# The (111) to (100) texture change in plated nickel: critical thickness and surface-energy excess from boundary velocities

## Problem

Six nickel plates of different thickness $h$ lie on thick substrates, which hold each at an equal-biaxial in-plane elastic strain $e$ = 0.15 %. Each plate contains a straight boundary between a (100) grain and a (111) grain; the indices name the lattice plane parallel to the surface. During an anneal at one common temperature the boundary moves with velocity $v$, counted positive when the (100) grain grows. All readings are made for this exercise and are rounded as data are.

| Plate | $h$ (nm) | $v$ (nm/s) |
|---|---|---|
| 1 | 250 | −1.97 |
| 2 | 320 | −1.00 |
| 3 | 400 | −0.45 |
| 4 | 625 | 0.53 |
| 5 | 1000 | 1.03 |
| 6 | 2000 | 1.60 |

Each velocity has a Gaussian error of standard deviation $\sigma$ = 0.05 nm/s, rounding included. The error of the thicknesses is one common calibration factor, with relative standard uncertainty $u_h$ = 2 %. The error of the strain is another common factor, with $u_e$ = 3 %.

The cubic elastic constants of nickel are $C_{11}$ = 248.1 GPa, $C_{12}$ = 154.9 GPa and $C_{44}$ = 124.2 GPa (compiled room-temperature values, Blaschke). Each is given an assumed relative uncertainty $u_C$ = 1 %. All the errors listed are mutually independent.

Use the following model.

1. The grains run through the plate and are much wider than it is thick. The boundary is perpendicular to the surface.
2. Both grains carry the same strain $e$, which does not relax. They are linearly elastic, the upper surface is free of traction, and the room-temperature constants are assumed to hold during the anneal.
3. The sum of surface and interface energies per unit area is $\Gamma_{100}$ or $\Gamma_{111}$. The excess $\Delta G=\Gamma_{100}-\Gamma_{111}$ is independent of $h$ and $e$.
4. The boundary is not pinned and moves with $v=mp$, where $p$ is the energy released per unit volume swept. The mobility $m>0$ is the same in all plates and for both directions of motion.

**Tasks**

(a) Derive the biaxial moduli $M_{100}$ and $M_{111}$.

(b) Derive $v(h)$ and the critical thickness $h_c$ above which (100) grains win.

(c) Infer $h_c$, $\Delta G$ and $m$ from the data.

(d) Derive their uncertainties and the correlation of $\Delta G$ with $m$.

(e) A second series at $e'$ = 0.25 %, with the same two calibration factors, gives a critical thickness $h_c'$ = 171 nm with an independent random error of 4 nm. Use it to test for an additional pressure on the boundary that depends on neither $h$ nor $e$.

## Solution

### (a) Biaxial moduli

In the cube axes, with tensor shear strains, the elastic energy per unit volume is

$$f=\tfrac12C_{11}\sum_i\varepsilon_{ii}^2+C_{12}\sum_{i<j}\varepsilon_{ii}\varepsilon_{jj}+2C_{44}\sum_{i<j}\varepsilon_{ij}^2 .$$

The plate normal $\boldsymbol\nu$ is a fourfold axis in one grain and a threefold axis in the other, so by symmetry there is no shear between the normal and the plane. Away from the boundary the strain is therefore

$$\varepsilon_{ij}=e\,\delta_{ij}+d\,\nu_i\nu_j ,$$

where $e+d$ is the strain along the normal.

For $\boldsymbol\nu=(1,0,0)$ the diagonal components are $e+d,\ e,\ e$ and the shears vanish. For $\boldsymbol\nu=(1,1,1)/\sqrt3$ each diagonal component is $e+d/3$ and each shear is $d/3$. With the abbreviations

$$Q=C_{11}+2C_{12},\qquad N=Q+4C_{44},$$

both cases take the form

$$f=\tfrac32Qe^2+Qed+\tfrac12Ld^2,\qquad L_{100}=C_{11},\quad L_{111}=N/3 .$$

The normal stress is $\partial f/\partial d$, and it vanishes because the surface is free. Hence $d=-Qe/L$ and

$$f=Me^2,\qquad M=\frac{3Q}{2}-\frac{Q^2}{2L}.$$

The in-plane stress is $Me$, and each of the two in-plane directions contributes $\tfrac12Me^2$ to $f$. Inserting the two values of $L$ gives

$$M_{100}=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}},\qquad M_{111}=\frac{6C_{44}Q}{N}.$$

Their difference factorises:

$$\Delta M=M_{111}-M_{100}=\frac{Q^2}{2}\left(\frac1{C_{11}}-\frac3N\right)=\frac{Q^2D}{C_{11}N},\qquad D=2C_{44}-C_{11}+C_{12}. \tag{1}$$

A stable cubic crystal has positive $Q$, $C_{11}$ and $N$, so $\Delta M$ has the sign of $D$. For nickel $D$ = 155.2 GPa, $M_{100}$ = 209.6 GPa and $M_{111}$ = 394.2 GPa. Thus $\Delta M$ = 184.6 GPa, and at equal strain the (100) grain stores less elastic energy.

### (b) Driving pressure and critical thickness

Far from the boundary, the energy of a grain per unit plate area is

$$g_{hkl}=\Gamma_{hkl}+hM_{hkl}e^2 .$$

Let a length $\ell$ of boundary advance by $\delta s$ into the (111) grain. The straight boundary and the disturbed elastic field around it are shifted without change, so their energy stays the same. The net effect is to convert an area $\ell\,\delta s$ from (111) to (100), which releases $(g_{111}-g_{100})\,\ell\,\delta s$. Division by the swept volume $h\ell\,\delta s$ gives

$$p=w-\frac{\Delta G}{h},\qquad w=\Delta M\,e^2,\qquad v=m\left(w-\frac{\Delta G}{h}\right). \tag{2}$$

The (100) grain grows when $p>0$. For $\Delta M>0$ and $\Delta G>0$ this is the condition

$$\boxed{\,h>h_c=\frac{\Delta G}{(M_{111}-M_{100})\,e^2}\,} \tag{3}$$

Below $h_c$ the (111) grain grows. For $\Delta M>0$ and $\Delta G\le0$, equation (2) favours (100) at every thickness. The strain enters as $e^2$, so tension and compression of equal magnitude give the same $h_c$.

At the stated strain, $w$ = 0.415 MPa.

### (c) Inference of the parameters

The velocity changes sign between plates 3 and 4, which brackets $h_c$ between 400 and 625 nm. To use all $n=6$ readings, put $x=1/h$. Equation (2) becomes a straight line:

$$v=a-bx,\qquad a=mw,\qquad b=m\,\Delta G .$$

Its zero lies at $x_c=a/b$, and the parameters follow as

$$h_c=\frac ba,\qquad \Delta G=w\,h_c,\qquad m=\frac aw. \tag{4}$$

The velocity errors are equal and independent, so we minimise $\sum_i(v_i-a+bx_i)^2$. With bars denoting means over the plates and $S=\sum_i(x_i-\bar x)^2$, setting both derivatives to zero gives

$$b=-\frac1S\sum_i(x_i-\bar x)\,v_i,\qquad a=\bar v+b\,\bar x. \tag{5}$$

The data yield $\bar x$ = 2.121 µm⁻¹, $S$ = 8.838 µm⁻² and $\bar v$ = −0.0433 nm/s. Hence $a$ = 2.093 nm/s and $b$ = 1.007 (nm/s)·µm.

| Plate | $x$ (µm⁻¹) | Fitted $v$ (nm/s) | Reading minus fit (nm/s) |
|---|---|---|---|
| 1 | 4.000 | -1.936 | -0.034 |
| 2 | 3.125 | -1.055 | 0.055 |
| 3 | 2.500 | -0.425 | -0.025 |
| 4 | 1.600 | 0.481 | 0.049 |
| 5 | 1.000 | 1.085 | -0.055 |
| 6 | 0.500 | 1.589 | 0.011 |

The sum of squared residuals divided by $\sigma^2$ is $\chi^2$ = 4.1. For $n-2=4$ degrees of freedom, $\chi^2$ has mean 4 and standard deviation $\sqrt8$. The value found lies within one standard deviation of the mean, so the data are consistent with equation (2).

Equation (4) gives $h_c$ = 481 nm, $\Delta G$ = 0.200 J/m² and $m$ = 5.04 nm s⁻¹ MPa⁻¹. The inferred $\Delta G$ is positive, as equation (3) requires. These three values describe the model plates of the exercise and are not measured properties of nickel.

The six readings are compared with the fitted line $v=a-bx$ in a plot of velocity against reciprocal thickness, at the fixed strain $e$ = 0.15 %. The line starts from $a=mw$, the limit for a very thick plate, falls with slope $-m\,\Delta G$ and crosses zero at $x_c=1/h_c$ = 2.08 µm⁻¹. The (100) grain grows in the three thicker plates to the left of the crossing, and the (111) grain in the three thinner plates to the right.

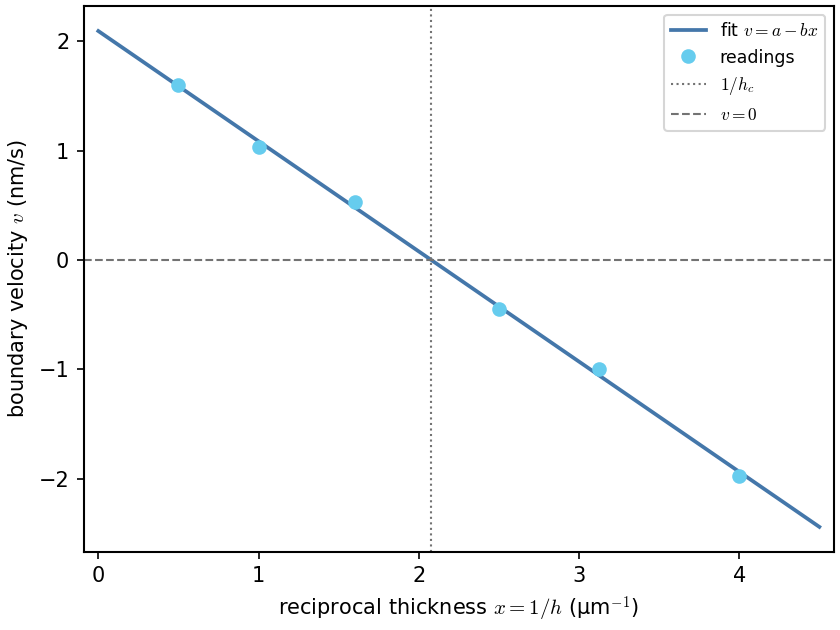

### (d) Propagation of errors

Errors are propagated to first order. The symbol $u$ denotes a relative standard uncertainty, which to this order is the standard deviation of the logarithm.

**Velocity errors.** Both $\bar v$ and $b$ are linear in the readings. From equation (5),

$$\operatorname{var}\bar v=\frac{\sigma^2}{n},\qquad \operatorname{var}b=\frac{\sigma^2}{S},\qquad \operatorname{cov}(\bar v,b)=-\frac{\sigma^2}{nS}\sum_i(x_i-\bar x)=0 .$$

Express the other quantities through this uncorrelated pair. From $a=\bar v+b\bar x$ and $x_c=\bar x+\bar v/b$, with $bx_c=a$,

$$\delta\ln a=\frac{\delta\bar v+\bar x\,\delta b}{a},\qquad \delta\ln h_c=-\frac{\delta x_c}{x_c}=-\frac{\delta\bar v-(x_c-\bar x)\,\delta b}{a}.$$

Averaging the squares and the product gives the variances $u_a^2$ of $\ln a$ and $u_x^2$ of $\ln h_c$, and their covariance $\kappa$:

$$u_a^2=\frac{\sigma^2}{a^2}\left[\frac1n+\frac{\bar x^2}{S}\right],\qquad u_x^2=\frac{\sigma^2}{a^2}\left[\frac1n+\frac{(x_c-\bar x)^2}{S}\right],$$

$$\kappa=-\frac{\sigma^2}{a^2}\left[\frac1n-\frac{\bar x\,(x_c-\bar x)}{S}\right]. \tag{6}$$

At fixed $n$ and $\sigma$, $u_x$ is smallest when the reciprocal thicknesses are centred on $1/h_c$. For these plates the second term in the bracket of $u_x^2$ is less than one hundredth of the first.

**Thickness calibration.** If the true thicknesses are $\lambda$ times the stated ones, every $x_i$ is divided by $\lambda$. Equation (5) then leaves $a$ unchanged and multiplies $b$ by $\lambda$. The uncertainty $u_h$ passes in full to $h_c$ and $\Delta G$, and does not reach $m$.

**Elastic constants.** Define the sensitivities $s_{ij}=\partial\ln\Delta M/\partial\ln C_{ij}$. Logarithmic differentiation of equation (1) gives

$$s_{11}=C_{11}\left(\frac2Q-\frac1D-\frac1N\right)-1,$$

$$s_{12}=C_{12}\left(\frac4Q+\frac1D-\frac2N\right),\qquad s_{44}=C_{44}\left(\frac2D-\frac4N\right).$$

Their values are $s_{11}$ = −1.94, $s_{12}$ = 1.81 and $s_{44}$ = 1.13. They sum to 1, because $\Delta M$ is homogeneous of first degree in the constants. For independent errors,

$$u_M=u_C\sqrt{s_{11}^2+s_{12}^2+s_{44}^2},$$

so the relative uncertainty of $\Delta M$ is 2.89 times that of a single constant.

**Strain.** Since $\delta\ln w=\delta\ln\Delta M+2\,\delta\ln e$, the strain error enters doubled:

$$u_w^2=u_M^2+4u_e^2 .$$

**Totals.** By equation (4), $\delta\ln\Delta G=\delta\ln h_c+\delta\ln w$ and $\delta\ln m=\delta\ln a-\delta\ln w$. The error of $w$ is independent of the fit, so

$$u_{h_c}^2=u_x^2+u_h^2,\qquad u_{\Delta G}^2=u_x^2+u_h^2+u_w^2,\qquad u_m^2=u_a^2+u_w^2. \tag{7}$$

| Source | In $h_c$ (%) | In $\Delta G$ (%) | In $m$ (%) |
|---|---|---|---|
| Velocities | 1.0 | 1.0 | 2.0 |
| Thickness calibration | 2.0 | 2.0 | 0 |
| Elastic constants | 0 | 2.9 | 2.9 |
| Strain calibration | 0 | 6.0 | 6.0 |
| Sum in quadrature | 2.2 | 7.0 | 6.9 |

The results, with one standard uncertainty, are:

- $h_c$ = (481 ± 11) nm
- $\Delta G$ = (0.200 ± 0.014) J/m²
- $m$ = (5.04 ± 0.35) nm s⁻¹ MPa⁻¹

The critical thickness is read from the zero of the line and needs neither the moduli nor the value of the strain. Converting it to $\Delta G$ needs both. The strain calibration supplies 73 % of the variance of $\Delta G$, more than all other sources together.

**Correlation.** An overestimate of $w$ raises $\Delta G$ and lowers $m$ by the same factor. Including the covariance from the fit, the correlation coefficient is

$$\operatorname{corr}(\Delta G,m)=\frac{\kappa-u_w^2}{u_{\Delta G}\,u_m},$$

which equals -0.93. In the product $m\,\Delta G=b$ the factor $w$ cancels. The product has relative uncertainty $\sqrt{\sigma^2/(b^2S)+u_h^2}$ = 2.6 %, smaller than that of either factor.

### (e) Test for an additional pressure

Let a constant pressure $p_0=qw$ act against the (100) grain, with $w$ still denoting the value at the first strain. The first series then obeys

$$v=m\left[(1-q)\,w-\frac{\Delta G}{h}\right].$$

This is again a straight line in $1/h$, with the same best fit and the same $\chi^2$. One strain therefore cannot determine $q$: the data fix the combination $\Delta G/(1-q)=wh_c$.

Put $r=(e'/e)^2$. The velocities of the two series vanish where

$$\frac{\Delta G}{h_c}=(1-q)\,w,\qquad \frac{\Delta G}{h_c'}=(r-q)\,w. \tag{8}$$

For $q=0$ these relations predict $h_c'=h_c/r$ = 173 nm. For general $q$, their quotient is $\rho=h_c/h_c'=(r-q)/(1-q)$, so

$$q=\frac{\rho-r}{\rho-1}.$$

The strain calibration cancels in $r$, the thickness calibration cancels in $\rho$, and the elastic constants do not appear. With $u'$ the relative random error of $h_c'$, the derivative $\partial q/\partial\rho=(r-1)/(\rho-1)^2$ gives

$$\sigma_q=\frac{(r-1)\,\rho}{(\rho-1)^2}\sqrt{u_x^2+u'^2}.$$

Here $r$ = 2.778 and $\rho$ = 2.814, so that $q$ = 0.020 ± 0.039. The additional pressure is zero within one standard uncertainty.

Subtracting the two relations (8) gives an estimate of $\Delta G$ that holds for any constant $p_0$:

$$\Delta G=\frac{(r-1)\,w}{1/h_c'-1/h_c}=\frac{(r-1)\,w\,h_c}{\rho-1}.$$

Its logarithmic derivatives with respect to $h_c$ and $h_c'$ are $-1/(\rho-1)$ and $\rho/(\rho-1)$. They sum to 1, so the thickness calibration again enters in full, and the relative variance is

$$u_w^2+u_h^2+\frac{u_x^2+\rho^2u'^2}{(\rho-1)^2}.$$

The result is $\Delta G$ = (0.196 ± 0.015) J/m². Leaving $p_0$ free raises the relative uncertainty from 7.0 % to 7.9 %. Both series are consistent with $p_0=0$, and hence with the law $h_c\propto e^{-2}$ of equation (3).